Inverse construction of a nonlinear diffusion benchmark: a steep acceptor front with n = 3

PROBLEM

A diffusion solver for dopant profiles is to be tested against a closed solution with a moving front. The test case is a surrogate for zinc in InP: a model acceptor in a model semiconductor, whose parameters are assumed. The results belong to this model and not to the material.

Premises and conventions:

• The dopant occupies the half-space x ≥ 0, with x measured inwards from the surface. At t = 0 there is no dopant at x > 0.
• The surface concentration is held at Cs for t > 0. The scaled concentration is c = C/Cs, so c = 1 at x = 0.
• The flux is J = −D(c) ∂C/∂x, positive into the depth. The diffusivity D depends on c alone. There are no sources or sinks, so ∂C/∂t = −∂J/∂x.
• The profile is prescribed as x = a√t (1 − cⁿ) with n = 3. The constant a has the unit length/√time, so a² has the unit of a diffusivity.

Data:

• assumed surface concentration Cs = 2 × 10¹⁸ cm⁻³
• assumed front depth X₁ = 1000 nm at the end of the test, t₁ = 2400 s
• start of the solver run at t₀ = 600 s
• uniform cells of width h = 30 nm, the first of which begins at x = 0

Tasks:

(a) Derive the D(c) for which the prescribed profile solves the diffusion equation.
(b) Calibrate a² and tabulate D and the profile.
(c) Find the dose, the surface flux and the front speed at t₀ and t₁, and check the dopant balance.
(d) Give the cell averages with which the solver is started and graded, and evaluate the one for the cell that holds the front at t₁.
(e) At t₁, insert the closed solution into three discrete flux formulas at face number 33, the last face behind the front, and compare them with the true flux.
(f) A computed profile has the right shape, but its front lies 1 nm too deep at t₁. Find its largest pointwise error, at least as a lower bound, and its integrated error.

SOLUTION

(a) From the profile to the diffusivity

Let φ = x/√t. The prescribed profile makes c a function of φ alone:

φ(c) = a(1 − cⁿ), n > 0.

The chain rule gives

∂c/∂t = −(φ/2t) dc/dφ,
∂/∂x (D ∂c/∂x) = (1/t) d/dφ (D dc/dφ).

The factor 1/t cancels, and the diffusion equation becomes an ordinary one:

−(φ/2) dc/dφ = d/dφ (D dc/dφ).

In the usual direct problem D is known and c(φ) is sought. Here c(φ) is known and D is sought, so one integration suffices. Integrate from φ to the front at φ = a, where c = 0. The region beyond the front is empty and stays empty until the front arrives, so no dopant may cross the front: D dc/dφ → 0 there. With c as the integration variable on the left side,

½ ∫₀ᶜ φ(c′) dc′ = −D dc/dφ.

Solving for D yields the inversion formula

D(c) = −½ (dφ/dc) ∫₀ᶜ φ(c′) dc′.

The two factors for the prescribed profile are

dφ/dc = −a n cⁿ⁻¹,
∫₀ᶜ φ dc′ = a c [1 − cⁿ/(n+1)].

Their product gives

D(c) = (a² n/2) cⁿ [1 − cⁿ/(n+1)].

For n = 3:

D(c) = (3a²/2) c³ (1 − c³/4).

Its derivative is (9a²/2) c² (1 − c³/2), which is positive for 0 < c ≤ 1. The diffusivity therefore rises from zero in the empty region to its largest value at the surface,

D(1) = 9a²/8.

The profile can be solved for c. With the front depth x_f(t) = a√t,

c(x,t) = (1 − x/x_f)^(1/3) for 0 ≤ x ≤ x_f,
c(x,t) = 0 for x > x_f.

The same integration supplies the flux at the place where the concentration is c:

J = Cs (a/(2√t)) c (1 − c³/4).

The slope ∂c/∂x diverges at the front, but D falls fast enough for J to vanish there. Since both C and J are continuous across x_f, the dopant content of any interval changes by the fluxes through its two ends alone, even while the front passes through it. The two branches together thus solve the conservation law in its integral form, which is the form that a finite-volume solver discretises. The remaining conditions hold too: c(0,t) = 1, and at any fixed x > 0 the concentration is zero as long as a√t < x.

The front speed gives a second check. Dopant at the front moves with the velocity J/C in the limit c → 0, which is a/(2√t). This equals dx_f/dt.

(b) Calibration and table

The front condition X₁ = a√t₁ fixes the constant:

a² = X₁²/t₁ = (1000 nm)²/(2400 s) = 4.17 × 10⁻¹² cm²/s.

The surface diffusivity is

D(1) = 9a²/8 = 4.69 × 10⁻¹² cm²/s.

At the start of the run the front lies at

X₀ = X₁ √(t₀/t₁) = 500 nm.

The depth of each concentration level follows from x = x_f (1 − c³):

c | D in cm²/s | x at t₀ in nm | x at t₁ in nm
1 | 4.69 × 10⁻¹² | 0 | 0
3/4 | 2.36 × 10⁻¹² | 289 | 578
1/2 | 7.57 × 10⁻¹³ | 438 | 875
1/4 | 9.73 × 10⁻¹⁴ | 492 | 984
0 | 0 | 500 | 1000 

The concentration falls from half its surface value to zero within the last eighth of the front depth. At t₁ this is a distance of 125 nm.

(c) Dose, flux and balance

The dose per unit area is the integral of C over depth:

Q = Cs ∫₀^{x_f} (1 − x/x_f)^(1/3) dx = (3/4) Cs x_f.

The flux formula at c = 1, with a/√t = x_f/t, gives the surface flux

J_s = (3/8) Cs x_f/t.

The front speed is v = x_f/(2t). The values are:

quantity | at t₀ | at t₁
Q in cm⁻² | 7.50 × 10¹³ | 1.50 × 10¹⁴
J_s in cm⁻² s⁻¹ | 6.25 × 10¹⁰ | 3.12 × 10¹⁰
v in nm/s | 0.417 | 0.208

The dopant that enters between t₀ and t₁ is the time integral of J_s. Since x_f/t = a/√t,

∫ J_s dt = (3/8) Cs a · 2(√t₁ − √t₀) = (3/4) Cs (X₁ − X₀) = 7.50 × 10¹³ cm⁻².

This equals the difference of the two doses.

The balance serves the solver test in two separate ways. In a finite-volume scheme each inner face flux leaves one cell and enters its neighbour, so the inner fluxes cancel in the sum over cells. The computed dose then grows by the computed influx, whether or not that influx is accurate. Agreement between these two numbers tests the bookkeeping. Agreement of the final dose with Q(t₁) tests the accuracy of the influx.

(d) Cell averages for the start and the grading

The surface flux grows without bound as t → 0, because it varies as 1/√t. Starting at t₀ > 0 from the closed profile keeps this singularity out of the run.

A finite-volume unknown is the average over a cell. For a cell from x_L to x_R, define

g(x) = 1 − x/x_f for x < x_f, and g(x) = 0 otherwise.

Integration of c = g^(1/3) gives

c_avg = (3x_f/(4h)) [g(x_L)^(4/3) − g(x_R)^(4/3)].

With x_f = X₀ this formula sets the initial values. With x_f = X₁ it gives the reference values at the end.

At t₁ the front lies in the cell from 990 nm to 1020 nm. There g(x_R) = 0, and

c_avg = (3X₁/(4h)) (1 − x_L/X₁)^(4/3) = 0.0539.

This corresponds to a concentration of 1.08 × 10¹⁷ cm⁻³. The centre of the cell, at 1005 nm, lies beyond the front, so sampling the profile at the centre would return zero. The dose lost in that cell by such sampling is

Cs c_avg h = 3.23 × 10¹¹ cm⁻².

(e) Three flux formulas at the last face behind the front

Face number 33 lies at x = 33 h = 990 nm. The neighbouring cell centres are at 975 nm and 1005 nm. The closed solution at t₁ has these point values:

left centre: c_L = (1 − x/X₁)^(1/3) = 0.292
face: c_F = 0.215
right centre: c_R = 0

The true flux at the face is

J_F = Cs v c_F (1 − c_F³/4) = 8.95 × 10⁹ cm⁻² s⁻¹.

Formula 1 uses the harmonic mean of the two diffusivities:

J_H = [2D_L D_R/(D_L + D_R)] Cs (c_L − c_R)/h.

Since D_R = D(0) = 0, J_H = 0. If the diffusivities are taken at the start of each time step, no dopant enters the empty cell in that step, and the next step begins with the same zero. The computed front is pinned at this face.

Formula 2 uses the arithmetic mean:

J_A = ½(D_L + D_R) Cs (c_L − c_R)/h.

With D_L = 1.55 × 10⁻¹³ cm²/s,

J_A = 1.51 × 10¹⁰ cm⁻² s⁻¹.

Formula 3 uses the integral of the diffusivity,

K(c) = ∫₀ᶜ D(c′) dc′ = (3a²/2)(c⁴/4 − c⁷/28).

Since D ∂c/∂x = ∂K/∂x, the flux can be written as J = −Cs ∂K/∂x, and its difference form is

J_K = Cs [K(c_L) − K(c_R)]/h = 7.59 × 10⁹ cm⁻² s⁻¹.

The comparison at this face is:

formula | flux divided by J_F
harmonic mean | 0
arithmetic mean | 1.69
integrated diffusivity | 0.847

The arithmetic mean overestimates the flux and the integrated form underestimates it. The integrated form has the smallest error of the three at this face.

Does a finer grid remove these relative errors? Let the left centre lie a distance εh behind the front, with ½ < ε ≤ 1, so that the face is behind the front and the right centre is not. Then

c_L³ = εh/X₁,
c_F³ = (ε − ½)h/X₁.

For h → 0 at fixed ε, the leading terms are K(c_L) → (3a²/8) c_L⁴ and J_F → Cs v c_F. With a² = 2vX₁ at t₁, the ratio tends to

J_K/J_F → (3/4) ε^(4/3)/(ε − ½)^(1/3).

The spacing h has dropped out. For the present ε = 0.833 the limit is 0.848. The arithmetic mean has the leading term ½D_L c_L → (3a²/4) c_L⁴, twice that of K, so its limit is 1.70. At the present ε, refinement brings neither ratio to 1. The fluxes themselves vanish as h^(1/3), and so do their absolute errors.

(f) Which error measure to grade

Let the computed profile be (1 − x/(X₁ + δ))^(1/3), with δ = 1 nm, and zero beyond X₁ + δ. At x = X₁ the true concentration is zero, so the error there is the computed value itself:

[δ/(X₁ + δ)]^(1/3) = 0.100.

The largest pointwise error is at least this fraction of Cs, or 2.00 × 10¹⁷ cm⁻³.

The computed profile is nowhere below the true one. The integral of the absolute error therefore equals the difference of the doses, (3/4) Cs δ. Relative to the true dose (3/4) Cs X₁ it is

δ/X₁ = 0.100 %.

For small δ/X₁ the pointwise error at the old front varies as the cube root of the front shift, whereas the integrated error is proportional to it. The integrated error thus measures the front position directly, and halving the shift halves it. Halving the shift reduces the pointwise error at X₁ by a factor that tends to the cube root of 2.

The front shift δ is varied in the figure, which shows the pointwise error at X₁ relative to Cs and the integrated error relative to the true dose, with X₁ fixed at 1000 nm. As δ decreases, the integrated error falls in proportion to it, while the pointwise error falls much more slowly and remains the larger of the two over the whole range shown.

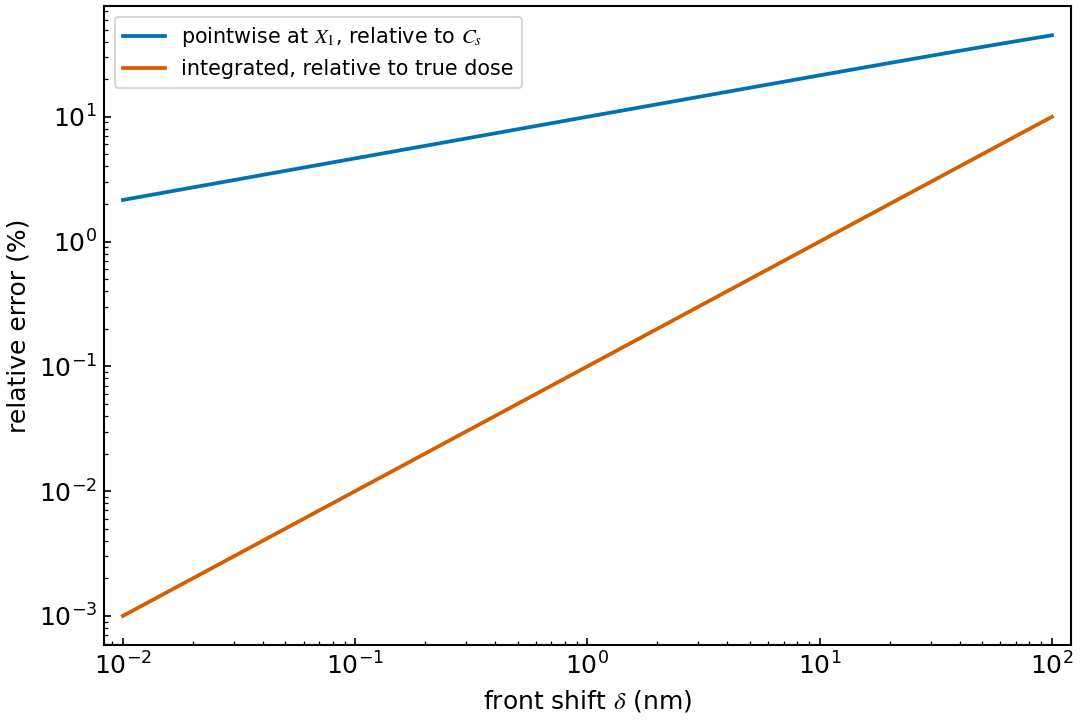

RESULT

The benchmark consists of the diffusivity D(c) = (3a²/2) c³(1 − c³/4) with a² = 4.17 × 10⁻¹² cm²/s, the surface condition C = 2 × 10¹⁸ cm⁻³, and the cell averages of part (d) at t₀ = 600 s. At t₁ = 2400 s the solver should return a front at 1000 nm and a dose of 1.50 × 10¹⁴ cm⁻², with the integrated profile error as the grade.